# Absolute stability when the partition coefficient depends on speed

## Premises

A planar front freezes along $z$ at speed $v$ into a dilute melt with bulk solute fraction $C_0$ and diffusivity $D$. The solid forms with concentration $kC_i$, where $C_i$ is the liquid's interface value and $k<1$, and allows no diffusion. The temperature is uniform and fixed, and at the front

$$T=T_m+mC_i-\Gamma\kappa-v_n/\mu .$$

Here $T_m$ is the pure melting point, $\kappa$ the curvature (positive on a solid bulge) and $v_n$ the normal speed. The liquidus slope $m<0$, capillary constant $\Gamma$ and kinetic coefficient $\mu$ are constants. For constant $k$, every wavelength is stable above

$$v_a=\frac{DmC_0(k-1)}{k^2\Gamma}.$$

We now let $k$ rise with $v_n$.

**Predict:** where does $k$ enter?

## Where the assumption enters

It enters through the solute balance $(1-k)v_nC_i=-D\,\partial_nC$. The steady profile in the moving frame is $C_0+\Delta C\,e^{-vz/D}$, with $\Delta C=C_0(1-k)/k$.

Measure length in $D/v$, time in $D/v^2$ and concentration in $\Delta C$. Displace the front by $he^{\sigma t}\cos qx$, with $q>0$. Diffusion gives a concentration ripple of amplitude $Ae^{-(1+s)z}$, where $s(s+1)=\sigma+q^2$. The linearised balance and temperature condition are

$$(1-k)(A-h)+(1-\beta)\sigma h=(1+s)A-h,$$

$$A-h=-(aq^2+b\sigma)h,$$

$$a=\frac{\Gamma v}{D|m|\Delta C},\qquad b=\frac{v}{\mu|m|\Delta C},\qquad \beta=\frac{v}{1-k}\frac{dk}{dv}.$$

Eliminating $A$ leaves

$$(ak-1)q^2+(bk-\beta)\sigma+s(aq^2+b\sigma+s)=0.$$

**Predict:** which signs exclude growth?

If $\mathrm{Re}\,\sigma\ge0$, a ripple decaying into the melt has $\mathrm{Re}\,s>0$, with $s$ and $\sigma$ in the same quadrant. Divide the equation by $s$. For $ak>1$ and $bk\ge\beta$, no term has a negative real part and the last has a positive one, so no such root exists.

For $ak<1$ and small $q$, the left side is negative at $\sigma=0$ and positive at large real $\sigma$, so a ripple grows. The cellular threshold $v_c$ is therefore set by $ak=1$:

$$\frac{v_c\,k(v_c)^2}{1-k(v_c)}=\frac{D|m|C_0}{\Gamma}.$$

Constant $k$ gives $\beta=0$ and $v_c=v_a$.

## The first correction

Adopt Aziz's solute-trapping law $k=(k_e+u)/(1+u)$, with $u=v/v_D$, equilibrium coefficient $k_e$ and diffusive speed $v_D$. Evaluate $v_a$ at $k_e$.

**Predict:** does trapping raise or lower the threshold?

It lowers it:

$$\frac{v_c}{v_a}=\frac{k_e^2(1+u_c)}{(k_e+u_c)^2},\qquad u_c=\frac{v_c}{v_D}.$$

Expanding for $u_c\ll k_e$ gives

$$v_c\simeq v_a(1-\varepsilon),\qquad \varepsilon=\frac{2-k_e}{k_e}\,\frac{v_a}{v_D}.$$

The second condition, $bk\ge\beta$, becomes

$$\mu\le\frac{v_D(k_e+u)^2}{|m|C_0(1-k_e)}.$$

Once met, both conditions hold at all higher speeds.

## Size for antimony in germanium

Model laser-melted Ge containing 1 at.% Sb with these assumed parameters:

- $k_e$ = 0.003 and $v_D$ = 5 m/s
- $D$ = 1 × 10⁻⁸ m²/s
- $m$ = −300 K per unit atomic fraction
- $\Gamma$ = 100 K nm and $\mu$ = 0.1 m/(s K)

**Predict:** is $\varepsilon$ small?

It is not: $v_a$ = 3.3 × 10⁴ m/s and $\varepsilon$ = 4.4 × 10⁶, so the expansion cannot be used. Constant $k$ would also demand an impossible interface fraction, $C_0/k_e$ = 3.3.

Solving the unexpanded equation gives $v_c$ = 2.2 m/s, where $k$ = 0.31 and $C_i$ = 3.3 at.%. The bound on $\mu$ there is 0.33 m/(s K), which the assumed value satisfies. The model's front is thus stable at every wavelength above $v_c$, and trapping lowers its threshold by a factor of 1.5 × 10⁴.

Compared with the constant-$k$ threshold $v_a$, which is proportional to $C_0$, the unexpanded threshold $v_c$ falls ever further behind as the Sb content rises, with the other parameters held at their assumed values. The two curves merge only where $\varepsilon\ll1$, and $\varepsilon$ reaches 1 already at $C_0$ = 2.3 × 10⁻⁷ at.%.

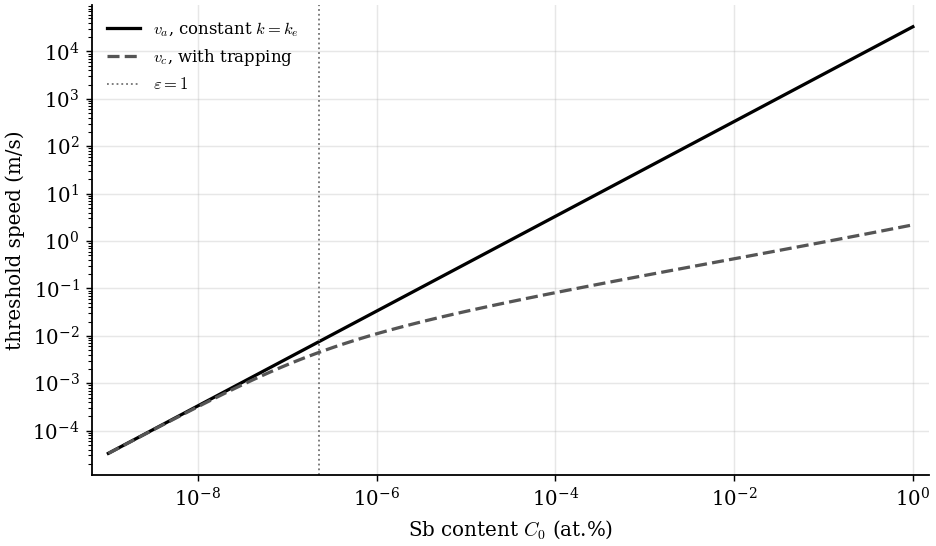

